LEADING TROTTER ERROR AND THE TAKAHASHI–IMADA ACTION

Lecturer: We take one particle of mass m in d dimensions, with H = K + V, K = −(ħ²/2m)∇² and V = V(r). Further conventions: β = 1/(k_B T), [A,B] = AB − BA, Z = Tr e^(−βH), F = −(1/β) ln Z, and ⟨A⟩ = Tr(A e^(−βH))/Z. The potential is smooth and confining, and we assume that the traces below exist and can be expanded in powers of the slice length ε = β/P.

Student: And the approximation whose error we want?

Lecturer: The primitive action. One slice is S(ε) = e^(−εV/2) e^(−εK) e^(−εV/2), and the ring of P slices gives Z_P = Tr S(ε)^P and F_P = −(1/β) ln Z_P.

PROBLEM 1. Write S(ε) = exp(−εH_eff). Find H_eff through order ε².

Solution.

Student: The slice is symmetric, so I expect no term of order ε. Can I prove that before expanding anything?

Lecturer: Yes. Multiply S(−ε) by S(ε). The inner factors cancel pair by pair, so S(−ε)S(ε) = 1. Hence ln S is odd in ε, and H_eff is even:

H_eff = H + ε²G + O(ε⁴).

Student: Then G comes from the ε³ terms. On one side, exp(−εH − ε³G) has the ε³ coefficient −H³/6 − G. On the other side I multiply the three exponentials out.

Lecturer: Do it, and keep the order of the operators.

Student: The ε³ coefficient of S is minus the sum

K³/6 + (VK² + K²V)/4 + (V²K + KV²)/8 + VKV/4 + V³/6.

I subtract H³/6, which contains each ordered product of three factors with weight 1/6. The cubes cancel, and

G = (1/12)(K²V − 2KVK + VK²) − (1/24)(V²K − 2VKV + KV²).

Lecturer: Both brackets are double commutators. With C = [K,V], the first is [K,C] and the second is −[V,C]. Therefore

G = (1/12)[K,C] + (1/24)[V,C].

PROBLEM 2. Show that [V,C] is an ordinary function of position.

Solution.

Student: C contains a derivative. Why should the derivative disappear?

Lecturer: Let C act on a test function f:

Cf = K(Vf) − V(Kf) = −(ħ²/2m)[(∇²V)f + 2∇V·∇f].

The first part of C is multiplication by a function, so it commutes with V. For the second part,

V(∇V·∇f) − ∇V·∇(Vf) = −|∇V|² f.

The terms with ∇f have cancelled. Multiplying by −ħ²/m gives

[V,C] = (ħ²/m)|∇V|².

Student: So half of my problem is a potential. The other half, [K,C], still contains momenta.

Lecturer: It does, as an operator. Its thermal average is another matter.

PROBLEM 3. Find the leading error F_P − F.

Solution.

Lecturer: Since Pε = β, we have Z_P = Tr exp[−β(H + ε²G + O(ε⁴))]. What is the first-order change of F?

Student: For H + λG, cyclicity of the trace gives d/dλ ln Tr e^(−β(H+λG)) = −β⟨G⟩ at λ = 0. So F_P − F = ε²⟨G⟩ + O(ε⁴). But G and H need not commute. Did I cheat?

Lecturer: No. The derivative of the exponential is an integral over s from 0 to 1 of −β e^(−sβH) G e^(−(1−s)βH). Under the trace the two exponentials join, and the integrand no longer depends on s. Non-commutation enters at second order in ε²G, which is order ε⁴.

Student: Then I need ⟨[K,C]⟩.

Lecturer: Use equilibrium. The operator e^(−βH) commutes with H, so ⟨[H,C]⟩ = 0. With H = K + V this reads

⟨[K,C]⟩ = −⟨[V,C]⟩ = −(ħ²/m)⟨|∇V|²⟩.

Student: Now the two pieces combine as −1/12 + 1/24 = −1/24:

F_P − F = −(β²ħ²/(24mP²)) ⟨|∇V|²⟩ + O(P⁻⁴).

The sign is negative, so the leading term puts the primitive free energy too low.

Lecturer: Correct. The average is taken with the full quantum density matrix at the temperature of the problem, not at the higher temperature PT of a single slice.

PROBLEM 4. Find a potential correction that removes this term from the trace. Write down the ring polymer it produces, and say what happens to position averages.

Solution.

Student: The error looks like the average of a potential. I add the same potential with the opposite sign:

V_TI = V + (β²ħ²/(24mP²)) |∇V|².

Lecturer: That is the Takahashi–Imada potential. Replace V by V_TI in every slice. The added term is even in ε, so the oddness argument of Problem 1 still holds. The effective Hamiltonian becomes H + ε²G_TI + O(ε⁴), with

G_TI = G + (1/24)[V,C] = (1/12)[K,C] + (1/12)[V,C] = (1/12)[H,C].

Student: But that is not zero! You promised a cancellation.

Lecturer: I promised it in the trace. Since ⟨[H,C]⟩ = 0, the order P⁻² disappears from the free energy, and evenness in ε makes the next order P⁻⁴:

F_P^TI − F = O(P⁻⁴).

Student: How does this look as a ring polymer?

Lecturer: Insert position states between the slices and use the Gaussian kernel of e^(−εK). With r_(P+1) = r_1,

Z_P^TI = (mP/(2πβħ²))^(dP/2) ∫ dr_1…dr_P exp(−βΦ),

Φ = Σ_j [ (mP/(2β²ħ²)) |r_j − r_(j+1)|² + V_TI(r_j)/P ].

The springs are those of the primitive action. The bead potential has changed.

Student: Suppose I average some A(r) over the beads. Is that also good to P⁻⁴?

Lecturer: Derive it. The true average is the derivative of the free energy when V is replaced by V + λA, taken at λ = 0. We assume that the expansion in 1/P may be differentiated in λ.

Student: Then |∇V|² becomes |∇V + λ∇A|², whose derivative is 2∇V·∇A. So

⟨A⟩ = ⟨A⟩_bead + (β²ħ²/(12mP²)) ⟨∇V·∇A⟩_bead + O(P⁻⁴).

The plain bead average misses the second term, which is of order P⁻².

Lecturer: Keep that formula. We shall need it at the end.

PROBLEM 5. Set P = 1 and compare with the Wigner–Kirkwood expansion.

Solution.

Student: With one bead the spring has zero length. What remains is a classical integral:

Z_1^TI = (m/(2πβħ²))^(d/2) ∫ dr exp[−βV − (β³ħ²/(24m))|∇V|²].

Lecturer: Let F_cl be the free energy with the same prefactor and V alone. Expand the exponential to order ħ².

Student: I get F_1^TI = F_cl + (β²ħ²/(24m))⟨|∇V|²⟩_cl + O(ħ⁴), where the average has the weight e^(−βV). The Wigner–Kirkwood expansion for a smooth potential, without exchange, reads F = F_cl + (βħ²/(24m))⟨∇²V⟩_cl + O(ħ⁴). Those are different expressions.

Lecturer: They are different integrands. Integrate ∇·(e^(−βV)∇V) over all space. The surface term vanishes for our confining potential, so

⟨∇²V⟩_cl = β⟨|∇V|²⟩_cl.

Student: Then the two ħ² corrections are equal.

Lecturer: Test it on V = mω²x²/2 in one dimension, with θ = βħω. The exact free energy is F = k_B T ln(2 sinh(θ/2)), and F_cl = k_B T ln θ. Their difference starts with k_B T θ²/24. Our correction contains ⟨|∇V|²⟩_cl = mω² k_B T, which gives k_B T θ²/24 as well.

PROBLEM 6. Evaluate both ring polymers in closed form for the one-dimensional harmonic oscillator.

Solution.

Lecturer: Let u = θ/P. What does the correction do to a parabola?

Student: |∇V|² = m²ω⁴x², so V_TI = (mω²x²/2)(1 + u²/12). It is a stiffer parabola.

Lecturer: Both actions therefore have the weight exp{−g Σ_j [(x_j − x_(j+1))² + U²x_j²]}, with g = mP/(2βħ²) and

primitive: U² = u²,
Takahashi–Imada: U² = u²(1 + u²/12).

The prefactor cancels the Gaussian constants. What is left is the product of the eigenvalues U² + 4 sin²(πk/P), k = 0,…,P−1, to the power −1/2.

Student: Can that product be closed?

Lecturer: Define a > 0 by U = 2 sinh(a/2). Each eigenvalue becomes 2 cosh a − 2 cos(2πk/P), which equals e^(−a)(e^a − w)(e^a − 1/w) with w = e^(2πik/P). The w are the P-th roots of unity, so the product is e^(−Pa)(e^(Pa) − 1)² = 4 sinh²(Pa/2). Hence

Z_P = 1/(2 sinh(Pa/2)).

Student: The exact Z has θ/2 = Pu/2 in that place. So the whole error sits in a − u.

Lecturer: Expand it. A perfect action would need U² = 4 sinh²(u/2) = u² + u⁴/12 + u⁶/360 + …

Student: The primitive action lacks u⁴/12. The derivative of 4 sinh²(a/2) is 2 sinh a, which starts as 2u, so a − u starts with −u³/24. The Takahashi–Imada action has the u⁴ term and lacks u⁶/360, so a − u starts with −u⁵/720. Multiplying by k_B T (P/2) coth(θ/2) gives

primitive: F_P − F ≈ −k_B T θ³ coth(θ/2)/(48P²),
Takahashi–Imada: F_P^TI − F ≈ −k_B T (θ⁵/720) coth(θ/2)/(2P⁴).

Lecturer: Compare the first line with Problem 3. For the oscillator ⟨x²⟩ = (ħ/(2mω)) coth(θ/2), so ⟨|∇V|²⟩ = (mħω³/2) coth(θ/2). The general formula then gives the same line.

Student: And the spread of the beads?

Lecturer: Differentiate −ln Z_P with respect to U². The weight gives gP⟨x²⟩_bead. The closed form gives (P/4) coth(Pa/2)/sinh a, because da/dU² = 1/(2 sinh a). Thus

⟨x²⟩_bead = βħ² coth(Pa/2)/(2mP sinh a).

PROBLEM 7. A model hydroxyl defect in a gate oxide has one isolated harmonic O–H stretch with an assumed wavenumber of 3600 cm⁻¹. At 300 K and P = 8, find the free-energy errors of both actions and the bead spread.

Solution.

Student: Which mass do I use?

Lecturer: The reduced mass of the stretch. It cancels from every free energy and every ratio we need. With ν̃ for the wavenumber, ω = 2πcν̃, so θ = hcν̃/(k_B T).

Student: That gives θ = 17.3 and u = θ/P = 2.16. The exact free energy, measured from the minimum of V, is 223 meV. The leading formula gives a primitive error of −43.3 meV.

Lecturer: Now the closed form.

Student: It gives −29.5 meV. These disagree! Did we lose a factor?

Lecturer: No. Look at a = 2 arsinh(u/2). Its branch points lie at u = ±2i, so its power series in u converges for |u| < 2. Your u is larger than 2. At this P the leading term is not the start of a convergent series for a, and we use the closed form.

Student: Then the Takahashi–Imada action, also in closed form, has an error of −3.77 meV. Its leading formula would have said −6.72 meV. Both leading terms overstate the size of the error here.

Lecturer: And the gain?

Student: The error shrinks by a factor of 7.85 at the same number of beads. But how do I know that the powers P⁻² and P⁻⁴ are right, if P = 8 does not show them?

Lecturer: Add beads and keep everything else fixed. The closed forms give these errors:

P = 8: primitive −29.5 meV, Takahashi–Imada −3.77 meV
P = 16: primitive −9.61 meV, Takahashi–Imada −0.356 meV
P = 32: primitive −2.62 meV, Takahashi–Imada −0.0252 meV

From the second line to the third, the primitive error falls by a factor of 3.67 and the Takahashi–Imada error by 14.2. The limits for doubling P are 4 and 16.

P varies along the horizontal axis of the plot, at fixed T = 300 K and ν̃ = 3600 cm⁻¹, and the vertical axis shows the size of the negative free-energy errors. For both actions the closed form lies below its leading term and approaches it as P grows, with the steeper fall for Takahashi–Imada. The vertical line marks u = 2, at P = 8.63; to its left the power series for the primitive a does not converge.

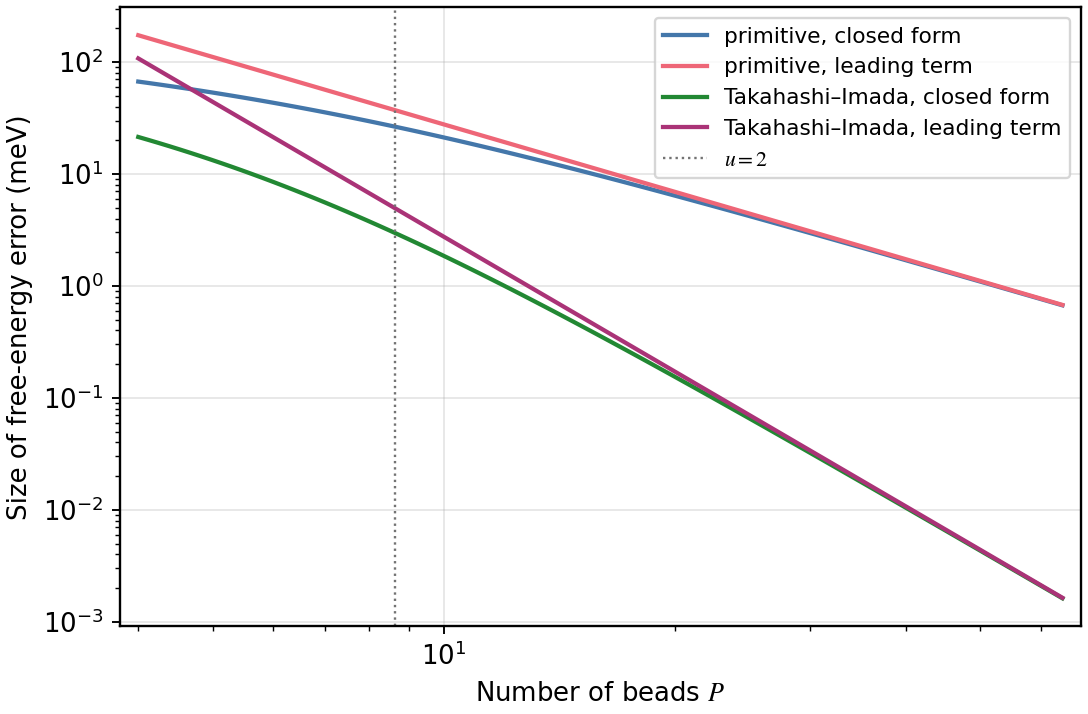

Student: So at P = 8 I switch to the corrected action and read the bond's quantum spread from the beads.

Lecturer: Compute that spread first. Divide ⟨x²⟩_bead by the exact ⟨x²⟩.

Student: The primitive beads give 68.0 percent of the exact value. The Takahashi–Imada beads give 52.5 percent. The better action has the worse beads!

Lecturer: It has the better trace. Now use the position formula of Problem 4 with A = x².

Student: ∇V·∇A = 2mω²x², so the bead value is multiplied by 1 + u²/6. That gives 93.2 percent, closer to the exact value than either plain bead average.

Lecturer: That settles the model stretch. At P = 8 the corrected potential changes the free-energy error from −29.5 meV to −3.77 meV, and the mean square displacement must be taken from the derivative of that free energy.